Dear colleague,

Your mean occupation and energy select a maximum-entropy state of the InAs dot. How does its entropy respond when one condition changes?

In a finite-dimensional space, let $S[\rho]=-\mathrm{Tr}\,\rho\ln\rho$ and prescribe $\langle A_i\rangle=a_i$ for Hermitian $A_i$. Suppose finite real multipliers $\lambda_i$ make
\begin{equation}
\rho^*=\frac{e^{-\sum_i\lambda_iA_i}}{Z},\qquad Z=\mathrm{Tr}\,e^{-\sum_i\lambda_iA_i}
\end{equation}
reproduce these means. Cyclicity of the trace gives $a_i=-\partial\ln Z/\partial\lambda_i$, and inserting $\ln\rho^*$ gives $S^*=S[\rho^*]=\ln Z+\sum_i\lambda_ia_i$. For any state $\rho$ with means $a_i+\Delta a_i$, the same insertion yields
\begin{equation}\label{response}
\Delta S=S[\rho]-S^*=L-D,\qquad L=\sum_i\lambda_i\Delta a_i,
\end{equation}
where $D=\mathrm{Tr}\,\rho(\ln\rho-\ln\rho^*)$ is the relative entropy. Klein's inequality states $D\ge0$, with equality precisely when $\rho=\rho^*$. Hence $\rho^*$ is the unique maximiser at fixed means, and $L$ bounds $\Delta S$ from above.

Choose the Hamiltonian $H$ and electron number $N$, with multipliers $\beta=1/k_BT>0$ and $-\beta\mu$. For $F[\rho]=\langle H\rangle-k_BTS[\rho]$ at fixed $T$ and $\langle N\rangle$, Eq.~(\ref{response}) becomes the Gibbs variational principle:
\begin{equation}\label{gibbs}
F[\rho]-F[\rho^*]=k_BTD\ge0.
\end{equation}

I model your dot as one spin-degenerate orbital $\propto e^{-r^2/2\ell^2}$ in three dimensions, with assumed $\ell=10$~nm and its level as energy zero. I take the compiled static dielectric constant $\varepsilon_r=14.84$ (300~K; Rakita 2019) as uniform and temperature independent. The Coulomb integral gives
\begin{equation}
H=Un_\uparrow n_\downarrow,\qquad U=\sqrt{\frac{2}{\pi}}\,\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\ell}=7.74\ \mathrm{meV},
\end{equation}
with $N=n_\uparrow+n_\downarrow$. Take illustrative readings $n=\langle N\rangle=0.8$ and $E=\langle H\rangle=0.4$~meV. In $\rho^*$ the doubly occupied state, the empty state and each spin state have probabilities
\begin{equation}\label{prob}
p_2=E/U,\qquad p_0=1-n+p_2,\qquad q=n/2-p_2.
\end{equation}
Matching $p_0:q:p_2=1:e^{\beta\mu}:e^{2\beta\mu-\beta U}$ gives
\begin{equation}
\beta\mu=\ln\frac{q}{p_0},\qquad \beta U=\ln\frac{q^2}{p_0p_2},
\end{equation}
so the model has $T=40.2$~K and $\mu=1.13$~meV. Since $q^2-p_0p_2=n^2/4-p_2$, $\beta$ is positive while $p_2<n^2/4$.

Here are four predictions.

\begin{enumerate}
\item Raise $E$ by $0.1$~meV at fixed $n$. Because $D$ starts at second order, $\partial S^*/\partial E=\beta$. Throughout this change $p_2<n^2/4$, so the entropy rises, by less than $L=\beta\Delta E$.

\item Raise $n$ by $0.05$ at fixed $E$. Since $q>p_0$, $\mu$ is positive and $L=-\beta\mu\Delta n$ is negative. The entropy falls, by more than $|L|$.

\item Shrink $\ell$ to $8$~nm with both readings unchanged. Then $U$ grows and $p_2\propto\ell$ falls. The mean of the original $H$ changes by $E\Delta\ell/\ell$, so $L=\beta E\Delta\ell/\ell<0$. The entropy again falls, by more than $|L|$.

\item Impose a spin polarisation $P=0.3$, making the spin probabilities $q(1\pm P)$. Both readings stay fixed, so $L=0$ and the entropy falls for either sign of $P$, by
\begin{equation}
D=q\left[(1+P)\ln(1+P)+(1-P)\ln(1-P)\right].
\end{equation}
The leading term is $qP^2=0.0314$.
\end{enumerate}

To calculate the responses, I evaluate $-\sum p\ln p$ over the four states, using Eq.~(\ref{prob}) with the changed values or the polarised probabilities:

\begin{center}
\begin{tabular}{lrrr}
Change & $L$ & $D$ & $\Delta S$\\
\hline
Higher energy & $0.0288$ & $0.0023$ & $0.0265$\\
Higher occupation & $-0.0163$ & $0.0071$ & $-0.0233$\\
Smaller dot & $-0.0231$ & $0.0016$ & $-0.0247$\\
Polarised spin & $0$ & $0.0318$ & $-0.0318$
\end{tabular}
\end{center}

Each sign and bound holds as predicted. The polarisation leaves your two readings unchanged, yet by Eq.~(\ref{gibbs}) it raises the free energy at the original temperature by $0.110$~meV.

Compare the exact $\Delta S$ with its bound $L=\beta\Delta E$, both plotted as the energy moves away from $E=0.4$~meV at fixed $n=0.8$ and $\ell=10$~nm. The line touches the curve at $\Delta E=0$ and lies above it everywhere else, the gap being $D$. The bound keeps rising, but the entropy peaks at $\Delta E=0.84$~meV, where $p_2=n^2/4$ and the changed state's own $\beta$ passes through zero.

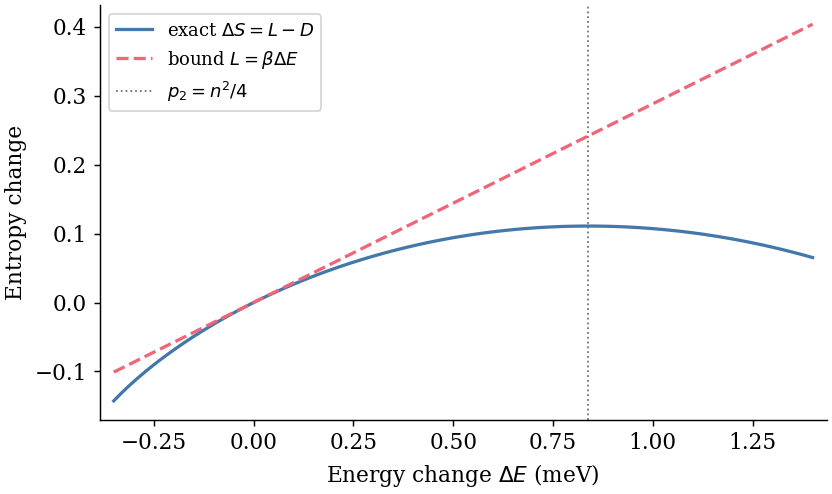

Yours,

A colleague in theory